# Choosing a pulling speed

A silicon-like crystal is to keep a vacancy excess, but one below $3\times10^{13}$ cm⁻³, deep behind its growth front. The temperature gradient $G$ at the front is 3.0 K/mm at the centre and 3.2 K/mm farther out. Both places share one growth speed $v$.

The curves come from a one-dimensional model with fast recombination and rough, illustrative inputs. Apply it separately at each place, neglecting sideways diffusion. $C_V$ and $C_I$ are the vacancy and interstitial concentrations.

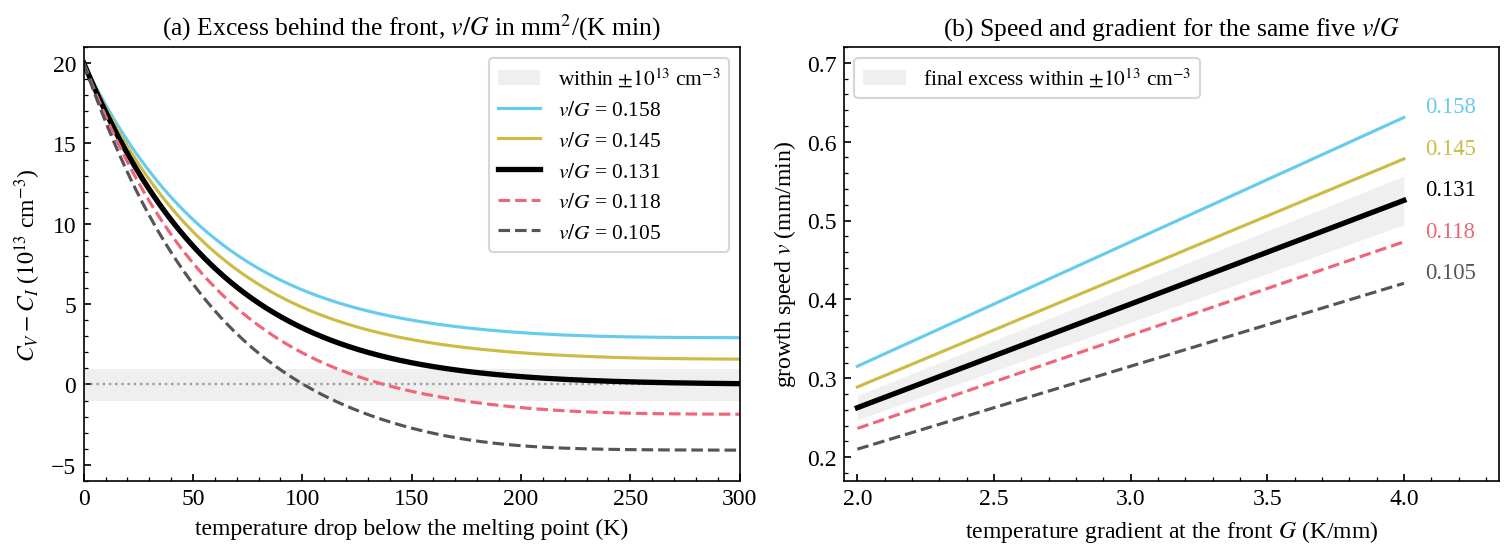

Which speed meets the requirement at both places?

- **A.** 0.36 mm/min
- **B.** 0.40 mm/min
- **C.** 0.45 mm/min
- **D.** 0.50 mm/min

**Answer: C.** In panel (a), the black curve settles at zero excess and the light-blue one just under the limit. In panel (b), 0.45 mm/min lies between the lines of these two colours at both gradients. The steeper gradient sets the lowest usable speed, the gentler one the highest.

- **A fails** at both places: it lies below the black line, so interstitials win.
- **B fails** farther out. It is just fast enough at the centre, but the steeper gradient strengthens the inward diffusion of interstitials and reverses the excess.
- **D fails** at the centre: it lies above the light-blue line, leaving too many vacancies.